# Apparent trap energy when self-heating is left out of the Arrhenius plot

## Beside the line "the apparent energy follows from the slope"

The line under comment reads
$$E_{\rm app}=E_a\left(\frac{T_0}{T}\right)^2+2kT_0\left(\frac{T_0}{T}-1\right),\qquad T=T_0+\Delta T .$$
Here $T_0$ is the stage temperature, $T$ the channel temperature, $\Delta T$ the self-heating and $k$ the Boltzmann constant. The true activation energy is $E_a=E_c-E_t>0$, the depth of the trap level $E_t$ below the conduction-band edge $E_c$. The symbol $e$ is the emission rate per filled trap, in inverse seconds.

The premises are these.

1. One trap level emits electrons into a parabolic, isotropic, three-dimensional conduction band with effective mass $m$.
2. The free electrons that the trap can capture are non-degenerate.
3. The capture cross-section $\sigma$ depends neither on energy nor on temperature, and $E_a$ does not depend on temperature.
4. The electric field does not alter $e$, and the trap sits at the channel temperature $T$.
5. $\Delta T$ has the same value at each moment of a transient and at each stage temperature.
6. The plot shows $\ln(e/T_0^2)$ against $1/T_0$, as if the channel were at $T_0$.

All logarithms are taken of numerical values in fixed units. A change of units adds a constant to the ordinate and leaves its slope as it was.

## Beside "the transient yields the emission rate"

Let $N(t)$ be the number of filled traps during the recovery of the drain current. With recapture left out,
$$\frac{dN}{dt}=-eN .$$
By premise 5 the temperature is constant during the transient, so $e$ is constant too, and $N(t)=N(0)\,\exp(-et)$.

Take the current at fixed bias to be linear in the trapped charge, $I(t)=I_\infty-bN(t)$ with constant $b>0$. Then
$$\ln\frac{I_\infty-I(t)}{I_\infty-I(0)}=-et .$$
The slope in time gives $e$ without any knowledge of the temperature. The temperature error therefore enters later, when $e$ is divided by the square of a temperature and plotted against a reciprocal temperature.

## Beside "the rate carries a factor $T^2$"

The factor comes from detailed balance at the temperature $T$. In equilibrium with Fermi level $E_F$, let $f$ be the probability that the trap is filled, and let $C$ be the capture rate per empty trap. Emission and capture balance:
$$e f=C(1-f).$$

For a trap whose filled state has $g$ times the degeneracy of its empty state,
$$f=\frac{1}{1+\dfrac1g\exp\left(\dfrac{E_t-E_F}{kT}\right)},\qquad
\frac{1-f}{f}=\frac1g\exp\left(\frac{E_t-E_F}{kT}\right).$$

The capture rate is the cross-section times the electron flux, summed over momenta $p$. The speed is $p/m$, the spin gives a factor 2, and the non-degenerate occupation is a Boltzmann factor:
$$C=\sigma\,e^{-(E_c-E_F)/kT}\,\frac{2}{h^3}\int_0^\infty 4\pi p^2\,\frac{p}{m}\,e^{-p^2/(2mkT)}\,dp .$$

Substitute $u=p^2/(2mkT)$. Then $p^3\,dp=2(mkT)^2u\,du$, and the integral of $u\,e^{-u}$ from zero to infinity is 1. Hence
$$C=\sigma\,\frac{16\pi m k^2T^2}{h^3}\,e^{-(E_c-E_F)/kT}.$$

Multiply by $(1-f)/f$. The Fermi level cancels:
$$e=A\,T^2\exp\left(-\frac{E_a}{kT}\right),\qquad A=\frac{16\pi\sigma m k^2}{g h^3}.$$

By premise 4 the emission rate per filled trap is fixed by $T$. The formula found in equilibrium therefore also serves during the transient. The temperature in both places, in the square and in the exponential, is that of the channel.

## Beside "the slope is an energy"

For a channel without self-heating, $T=T_0$ and
$$\ln\frac{e}{T_0^2}=\ln A-\frac{E_a}{k}\,\frac1{T_0}.$$
This is a straight line of slope $-E_a/k$. The reading of a slope as an energy is thereby defined:
$$E_{\rm app}=-k\,\frac{d\ln(e/T_0^2)}{d(1/T_0)} .$$

With self-heating the same definition is applied to a function that is no longer this line. The result is a local quantity, belonging to the stage temperature at which the tangent is drawn.

## Beside "differentiation gives"

Insert the emission rate at the true temperature into the plotted ordinate:
$$y=\ln\frac{e}{T_0^2}=\ln A+2\ln T-2\ln T_0-\frac{E_a}{kT}.$$

The abscissa is $x=1/T_0$. Since $dx=-dT_0/T_0^2$,
$$-k\frac{dy}{dx}=kT_0^2\frac{dy}{dT_0}.$$

Premise 5 gives $dT/dT_0=1$. The derivatives of the three variable terms are then
$$\frac{d(2\ln T)}{dT_0}=\frac2T,\qquad \frac{d(-2\ln T_0)}{dT_0}=-\frac2{T_0},\qquad \frac{d}{dT_0}\left(-\frac{E_a}{kT}\right)=\frac{E_a}{kT^2}.$$

Their sum, multiplied by $kT_0^2$, is
$$E_{\rm app}=E_a\frac{T_0^2}{T^2}+\frac{2kT_0^2}{T}-2kT_0 .$$

Taking $2kT_0$ out of the last two terms gives the line under comment. The constant $\ln A$ has dropped out, so neither $\sigma$ nor $m$ nor $g$ is needed for the energy error.

## Beside "two terms"

The two terms belong to two separate mistakes, which can be made one at a time.

**Wrong abscissa, right ordinate.** Plot $\ln(e/T^2)$ against $1/T_0$. The ordinate is $\ln A-E_a/(kT)$, and
$$\frac{d(1/T)}{d(1/T_0)}=\frac{T_0^2}{T^2}.$$
The slope gives $E_a(T_0/T)^2$. A constant temperature offset compresses intervals of reciprocal temperature by this factor.

**Right abscissa, wrong ordinate.** Plot $\ln(e/T_0^2)$ against $1/T$. The ordinate differs from the correct one by $2\ln(T/T_0)$, and the slope gives
$$E_a+kT^2\left(\frac2T-\frac2{T_0}\right)=E_a-2kT\,\frac{\Delta T}{T_0}.$$

**Both together.** The second result must be multiplied by the compression factor $(T_0/T)^2$, because the abscissa is changed from $1/T$ to $1/T_0$. This gives
$$E_{\rm app}=E_a\frac{T_0^2}{T^2}-2kT_0\frac{\Delta T}{T},$$
which is the same result, since $T_0/T-1=-\Delta T/T$.

## Beside "which is below the true energy"

Hold $T_0$ fixed and regard
$$E_{\rm app}=\frac{E_aT_0^2}{T^2}+\frac{2kT_0^2}{T}-2kT_0$$
as a function of $T>0$. At $T=T_0$ it equals $E_a$. The first two terms both fall as $T$ rises. Hence $E_{\rm app}<E_a$ for $\Delta T>0$.

To first order in $\Delta T$,
$$E_{\rm app}\approx E_a-2\,(E_a+kT_0)\,\frac{\Delta T}{T_0}.$$
The relative temperature error thus enters with a factor 2, and the energy that multiplies it is $E_a+kT_0$.

The terms in $1/T^2$ and $1/T$ are convex in $T$, so the full function lies above its tangent at $T=T_0$. The first-order formula therefore overstates the drop for $\Delta T>0$.

## Beside "the Arrhenius line"

The plotted points lie on a curve. Differentiating $E_{\rm app}$ at constant $\Delta T$ gives
$$\frac{dE_{\rm app}}{dT_0}=\frac{2\Delta T}{T^2}\left(E_a\frac{T_0}{T}-k\Delta T\right).$$
For $\Delta T>0$ and $E_aT_0/T>k\Delta T$, the apparent energy rises with the stage temperature. Because
$$\frac{d^2y}{dx^2}=\frac{T_0^2}{k}\frac{dE_{\rm app}}{dT_0},$$
the curve is then convex in the plot.

A measurement uses a finite span. Let the stage temperatures be $T_1<T_2$ and the channel temperatures $T_1'=T_1+\Delta T$ and $T_2'=T_2+\Delta T$. The chord between the two points gives
$$E_{12}=k\,\frac{y(T_2)-y(T_1)}{1/T_1-1/T_2}
=E_a\frac{T_1T_2}{T_1'T_2'}-\frac{2kT_1T_2}{T_2-T_1}\ln\frac{T_2T_1'}{T_1T_2'} .$$

By the fundamental theorem of calculus, this chord value is the mean of the local energy over the abscissa:
$$E_{12}=\frac{1}{1/T_1-1/T_2}\int_{1/T_2}^{1/T_1}E_{\rm app}\,dx .$$
When $E_{\rm app}$ rises throughout the span, $E_{12}$ lies between its values at the two ends.

## Beside "and the intercept gives the cross-section"

The tangent at $T_0$, extended to $1/T_0\to0$, has the intercept
$$\ln A_{\rm app}=y(T_0)+\frac{E_{\rm app}}{kT_0}.$$

Insert $y$ and $E_{\rm app}$:
$$\ln\frac{A_{\rm app}}{A}=2\ln\frac{T}{T_0}-\frac{E_a}{kT}+\frac{E_aT_0}{kT^2}-\frac{2\Delta T}{T}.$$

The two terms in $E_a$ combine to $-(E_a/kT)(\Delta T/T)$. Therefore
$$\frac{A_{\rm app}}{A}=\left(\frac{T}{T_0}\right)^2\exp\left[-\frac{\Delta T}{T}\left(\frac{E_a}{kT}+2\right)\right].$$

If $m$ and $g$ are kept the same in the evaluation, $A$ is proportional to $\sigma$. The ratio is then also $\sigma_{\rm app}/\sigma$. The error in the energy and the error in the cross-section come from one tangent.

## Beside "the correction"

When $\Delta T$ is known, solve the result for $E_a$. Add $2kT_0\Delta T/T$ to both sides and multiply by $(T/T_0)^2$:
$$E_a=\left(\frac{T}{T_0}\right)^2E_{\rm app}+2kT\,\frac{\Delta T}{T_0}.$$

Equivalently, plot $\ln(e/T^2)$ against $1/T$ from the start. By the rate law this graph is straight, with slope $-E_a/k$ and intercept $\ln A$.

## Beside "constant $\Delta T$"

The word "constant" fixes $dT/dT_0=1$. Replace premise 5 by a heating $\theta(T_0)$ that varies from one stage temperature to the next but stays constant during each transient. With $T=T_0+\theta$ and $\theta'=d\theta/dT_0$, the two derivatives that pass through $T$ acquire a factor $1+\theta'$:
$$E_{\rm app}=(1+\theta')\left(E_a\frac{T_0^2}{T^2}+\frac{2kT_0^2}{T}\right)-2kT_0 .$$

The apparent energy equals the true one when $\theta'$ has the value
$$\theta'_*=\frac{T^2}{T_0^2}\,\frac{E_a+2kT_0}{E_a+2kT}-1 .$$
For smaller $\theta'$ the apparent energy is too low, for larger $\theta'$ it is too high. Thus a positive temperature offset at one stage temperature does not by itself fix the sign of the error. Its change with stage temperature is also needed.

For $\theta=rT_0$ with constant $r>0$, one has $1+\theta'=T/T_0$. The terms in $2kT_0$ cancel and $E_{\rm app}=E_aT_0/T$, which is still below $E_a$.

## Beside the numbers: a transistor channel with self-heating

Consider a model AlGaN/GaN transistor on SiC at a stage temperature of 300 K, with a constant self-heating of 30 K. The trap has an assumed true energy of 0.6 eV. The energies below are results of this model.

The channel is at 330 K. The two parts of the apparent energy are

- $E_a(T_0/T)^2$ = 0.4959 eV,
- $2kT_0(T_0/T-1)$ = −4.70 meV.

Their sum is

**$E_{\rm app}$ = 0.4912 eV.**

The trap appears too shallow by 109 meV, or 18.1 % of its true energy. The first-order formula would give 0.4748 eV, which is lower than the full result, as convexity requires.

The apparent energy $E_{\rm app}$ is plotted against the self-heating $\Delta T$, with the stage temperature held at 300 K and the true energy at 0.6 eV. Both the full result and the first-order formula start from $E_a$ with the same slope and fall as the channel heats up. The full curve bends away above the straight line, so the first-order formula overstates the drop more and more as $\Delta T$ grows.

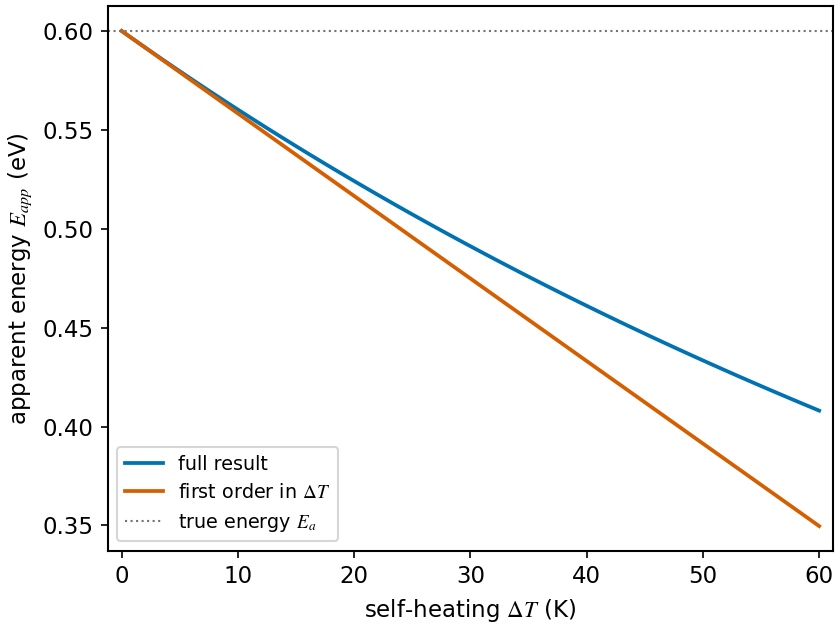

The tangent's intercept gives $\sigma_{\rm app}/\sigma$ = 0.148, so the apparent cross-section is too small as well. The slope of the heating that would cancel the energy error at this stage temperature is $\theta'_*$ = 0.200 kelvin per kelvin.

Now let the same model be measured at the stage temperatures 290 K and 310 K. The channel temperatures are 320 K and 340 K, and the rate law makes the emission rate grow by a factor of 4.06 between them. Evaluated with the stage temperatures, this factor gives a chord energy of 0.4911 eV. It lies between the local values at the two ends, 0.4881 eV and 0.4941 eV.

Inserting the chord energy into the correction formula with $T_0$ = 300 K returns 0.5999 eV. The correction thus recovers the assumed trap energy to within 0.12 meV; the remainder comes from using a chord in place of the tangent.